# Precursor survival in a laminar heated line

A dilute precursor flows through a straight, hot tube and decomposes on the way. For first-order decomposition in isothermal Poiseuille flow without diffusion, the fraction that leaves the tube intact is

$$
S = 2E_3\!\left(\frac{k\tau}{2}\right),\qquad E_n(x)=\int_1^\infty \frac{e^{-xy}}{y^n}\,dy .
$$

Here $k$ is the rate constant and $\tau$ the mean residence time. This page derives the result twice, compares what the two routes assume, and applies it to a model disilane feed in an injector overheated to 400 °C.

## Model and conventions

The tube has radius $a$ and length $L$, with $z$ measured from the inlet. The model rests on these premises:

- The flow is steady, and its velocity profile is parabolic from inlet to outlet.
- Temperature and gas density are uniform. The pressure drop along the tube is neglected in the density, and the precursor is so dilute that its decomposition leaves the total molar flow unchanged.
- The precursor is lost by a gas-phase reaction of rate $kC$, where $C$ is its concentration and $k$ is constant. It is neither lost nor formed at the wall, and it is not formed again in the gas.
- Radial and axial diffusion are set to zero.
- The inlet concentration $C_0$ is uniform over the cross-section.

With mean velocity $U$, the velocity at radius $r$ is

$$
u(r)=2U\left(1-\frac{r^2}{a^2}\right)=2Uw,\qquad w=1-\frac{r^2}{a^2}.
$$

The variable $w$ is 1 on the axis and 0 at the wall. Because $2\pi r\,dr=-\pi a^2\,dw$, equal steps in $w$ are rings of equal area. A ring of width $dw$ carries the fraction

$$
\frac{2Uw\,\pi a^2\,dw}{\pi a^2U}=2w\,dw
$$

of the volumetric flow. The mean residence time is tube volume divided by volumetric flow, $\tau=L/U$.

The surviving fraction $S$ is the molar flow of precursor at the outlet divided by that at the inlet. With $c=C/C_0$ this is a flow-weighted average:

$$
S=\int_0^1 2w\,c(L,w)\,dw .
$$

## Derivation 1: distribution of residence times

This route follows parcels of gas and asks how long each one stays in the tube.

**Step 1: time on a streamline.** A parcel at a given $w$ crosses the tube in

$$
t=\frac{L}{2Uw}=\frac{\tau}{2w}.
$$

The shortest time, $\tau/2$, belongs to the axis. The time grows without bound towards the wall.

**Step 2: cumulative distribution.** A parcel leaves within time $t$ if $w\ge \tau/(2t)$. The fraction of the flow that does so is

$$
F(t)=\int_{\tau/(2t)}^{1}2w\,dw=1-\frac{\tau^2}{4t^2},\qquad t\ge\frac{\tau}{2},
$$

and $F=0$ for shorter times.

**Step 3: density.** Differentiation gives the residence-time density

$$
f(t)=\frac{dF}{dt}=\frac{\tau^2}{2t^3},\qquad t\ge\frac{\tau}{2}.
$$

It is normalised, and its mean is

$$
\int_{\tau/2}^\infty t\,f(t)\,dt=\frac{\tau^2}{2}\int_{\tau/2}^\infty\frac{dt}{t^2}=\tau ,
$$

in agreement with the definition of $\tau$.

**Step 4: reaction.** Without diffusion a parcel exchanges no precursor with its neighbours. Its concentration obeys $dC/dt=-kC$, so the fraction $e^{-kt}$ survives a stay of length $t$. Averaging over the flow gives

$$
S=\int_{\tau/2}^{\infty}\frac{\tau^2}{2t^3}\,e^{-kt}\,dt .
$$

**Step 5: substitution.** Put $t=\tau y/2$, so that $dt=\tau\,dy/2$. The prefactor becomes

$$
\frac{\tau^2}{2}\cdot\frac{8}{\tau^3y^3}\cdot\frac{\tau}{2}=\frac{2}{y^3},
$$

and the lower limit becomes $y=1$. Hence

$$
S=2\int_1^\infty\frac{e^{-(k\tau/2)y}}{y^3}\,dy=2E_3\!\left(\frac{k\tau}{2}\right).
$$

## Derivation 2: species balance and scaling

This route stays in the laboratory frame. It turns the local species balance into an ordinary differential equation for the surviving flow, without a residence-time distribution. The axis is the one streamline whose concentration has to be solved for.

**Step 1: dimensionless balance.** In steady state, convection balances reaction:

$$
2Uw\,\frac{\partial C}{\partial z}=-kC .
$$

With the scaled distance $x=kz/(2U)$ this becomes

$$
w\,\frac{\partial c}{\partial x}=-c,\qquad c(0,w)=1 .
$$

The outlet lies at $x=kL/(2U)=k\tau/2$. For each $w>0$ the concentration stays positive and falls from 1, so $0<c\le1$.

**Step 2: scaling symmetry.** The balance can be posed for every $w>0$; values above 1 lie outside the tube and do not enter the average. For $\lambda>0$ define $c_\lambda(x,w)=c(\lambda x,\lambda w)$. Then

$$
w\,\frac{\partial c_\lambda}{\partial x}=(\lambda w)\,\frac{\partial c}{\partial x}\bigg|_{(\lambda x,\lambda w)}=-c_\lambda,\qquad c_\lambda(0,w)=1 .
$$

So $c_\lambda$ solves the same problem as $c$. At fixed $w$ this is a linear first-order initial-value problem with a unique solution, hence $c_\lambda=c$. Differentiating with respect to $\lambda$ at $\lambda=1$ gives

$$
x\,\frac{\partial c}{\partial x}+w\,\frac{\partial c}{\partial w}=0 .
$$

**Step 3: equation for the surviving flow.** Let

$$
\Phi(x)=2\int_0^1 w\,c(x,w)\,dw
$$

be the surviving fraction at distance $x$. Multiply the scaling relation by $2w$ and integrate over the cross-section. The derivative may be taken outside the first integral because $|w\,\partial c/\partial x|=c\le1$. The second integral is done by parts:

$$
2\int_0^1w^2\frac{\partial c}{\partial w}\,dw=2\left[w^2c\right]_0^1-4\int_0^1wc\,dw=2c(x,1)-2\Phi(x).
$$

The contribution at $w=0$ vanishes because $c$ is bounded. The result is

$$
x\Phi'-2\Phi=-2\,c(x,1).
$$

**Step 4: axis concentration.** At $w=1$ the balance reads $\partial c/\partial x=-c$, so $c(x,1)=e^{-x}$. Dividing the equation for $\Phi$ by $x^3$ gives

$$
\frac{d}{dx}\left(\frac{\Phi}{x^2}\right)=-\frac{2e^{-x}}{x^3}.
$$

**Step 5: integration.** Since $0\le\Phi\le1$, the ratio $\Phi/x^2$ vanishes as $x\to\infty$. Integrating from $x$ to infinity fixes the solution:

$$
\Phi(x)=2x^2\int_x^\infty\frac{e^{-q}}{q^3}\,dq .
$$

With $q=xy$ the powers of $x$ cancel, and

$$
\Phi(x)=2\int_1^\infty\frac{e^{-xy}}{y^3}\,dy=2E_3(x).
$$

At the outlet $x=k\tau/2$, which gives $S=2E_3(k\tau/2)$ again.

## What each route assumes

Both routes use all the premises listed under the model. They use them at different places:

| Premise | Derivation 1 | Derivation 2 |
|---|---|---|
| Parabolic profile | sets the time $\tau/(2w)$ and the flow weight $2w\,dw$ | makes the convective term proportional to $w$, which gives the scaling symmetry |
| No diffusion | each parcel keeps its own precursor | the balance has no second derivatives |
| First-order loss, constant $k$ | gives the factor $e^{-kt}$ | gives the linear balance and the axis value $e^{-x}$ |
| Uniform inlet | all parcels start from $C_0$ | the inlet condition is unchanged by scaling |
| Uniform density | each parcel keeps its speed | $U$ is constant along $z$ |

Derivation 1 also needs the distribution of times over the whole flow. Derivation 2 instead needs the bound $0\le\Phi\le1$ at large distance, which selects one solution of the differential equation.

## Consequences

**Comparison with plug flow.** If all gas moved at speed $U$, every parcel would stay for $\tau$ and the surviving fraction would be $e^{-k\tau}$. The laminar times have the same mean $\tau$ but are spread out. Since $e^{-kt}$ is strictly convex in $t$, Jensen's inequality gives

$$
2E_3\!\left(\frac{k\tau}{2}\right)>e^{-k\tau}\qquad(k\tau>0).
$$

**Flow average and area average.** The local solution is $c=e^{-x/w}$. Its plain average over the cross-section follows with $y=1/w$:

$$
\int_0^1e^{-x/w}\,dw=\int_1^\infty\frac{e^{-xy}}{y^2}\,dy=E_2(x).
$$

This is smaller than $S$. The difference is $\int_0^1(2w-1)\,c\,dw$; the factor $2w-1$ integrates to zero, and $c$ rises with $w$, so the positive half outweighs the negative half. A molar balance on the line therefore needs $2E_3$, not $E_2$.

**Small loss.** Differentiating the definition gives $E_n'=-E_{n-1}$, so $S'=-2E_2$ and $S''=2E_1$ with respect to $x$. The known series $E_1(x)=-\gamma-\ln x+O(x)$, where $\gamma$ is Euler's constant, is integrated twice with $S(0)=1$ and $S'(0)=-2E_2(0)=-2$:

$$
S=1-2x+x^2\left(\frac32-\gamma-\ln x\right)+O(x^3),\qquad x=\frac{k\tau}{2}.
$$

To first order the loss is $k\tau$, as in plug flow. The profile enters at second order, through a logarithm.

**Large loss.** Put $y=1+v/x$ in the integral for $E_3$:

$$
S=\frac{2e^{-x}}{x}\int_0^\infty\frac{e^{-v}}{(1+v/x)^3}\,dv .
$$

The integral tends to 1 as $x\to\infty$, so $S\to(4/k\tau)\,e^{-k\tau/2}$ in the sense that the ratio of the two sides tends to 1. The exponent is that of the axis, where the gas stays for half the mean time.

$k\tau$ is the only parameter of the three curves, which show the surviving fraction in laminar flow, the area average and the plug-flow result on a logarithmic scale. The laminar curve stays above the other two, and at $k\tau=$ 5 it is 4.8 times as high as the plug-flow curve. The area average starts out below plug flow and crosses it between $k\tau=$ 1 and 2.

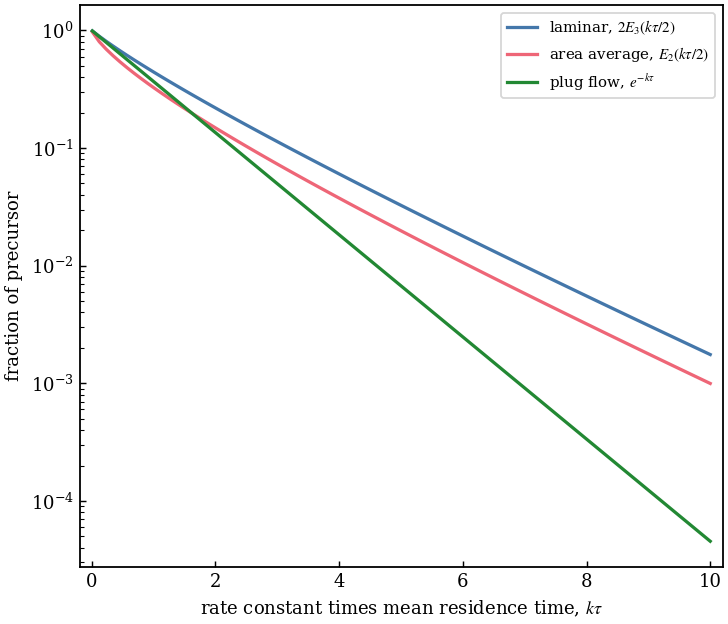

The formulas give these surviving fractions:

| $k\tau$ | $S=2E_3(k\tau/2)$ | area average $E_2(k\tau/2)$ | plug flow $e^{-k\tau}$ |
|---|---|---|---|
| 0.1 | 0.910 | 0.828 | 0.905 |
| 0.5 | 0.649 | 0.518 | 0.607 |
| 1 | 0.443 | 0.327 | 0.368 |
| 2 | 0.219 | 0.148 | 0.135 |
| 5 | 0.0326 | 0.0198 | 0.00674 |

## Worked example: an overheated injector

A dilute disilane feed enters an injector of radius 1 cm and length 20 cm. The total molar flow is $\dot n=$ 0.006 mol/s, the pressure is $p=$ 100 kPa, and the gas is at 400 °C, or 673.15 K. The rate law is taken as first order with an assumed constant $k=$ 1 s⁻¹. The results belong to this model and are not measured properties of disilane.

The ideal-gas law gives the volumetric flow $\dot nR_{\mathrm g}T/p$, with $R_{\mathrm g}$ the gas constant. Therefore

$$
\tau=\frac{\pi a^2L\,p}{\dot nR_{\mathrm g}T}.
$$

1. The mean residence time is 0.187 s.
2. The argument of the exponential integral is $k\tau/2=$ 0.0936.
3. The surviving fraction is $S=$ 0.842, so 15.8 % of the precursor is lost.
4. The plug-flow formula gives a surviving fraction of 0.829 and overstates the loss.

The comparison also works backwards. Suppose the outlet flow of this model were analysed with the plug-flow formula. The inferred rate constant would be $-\ln S/\tau=$ 0.919 s⁻¹, below the value of $k$ that was put in.

**Choosing a flow.** Suppose the surviving fraction must be at least 0.95. Because $S'=-2E_2<0$, the equation $2E_3(x)=S$ has one root, here $x=$ 0.0266. The condition is then $k\tau\le$ 0.0532. At the same pressure, temperature and tube size, $\tau$ is inversely proportional to $\dot n$, so the total molar flow must be raised to at least 0.0211 mol/s. This step keeps the premises of the model, including gas at 400 °C throughout the tube.

**Changing the pressure.** At fixed molar flow, temperature and $k$, the residence time is proportional to $p$. Raising the line pressure then lowers the surviving fraction, while lowering it has the opposite effect.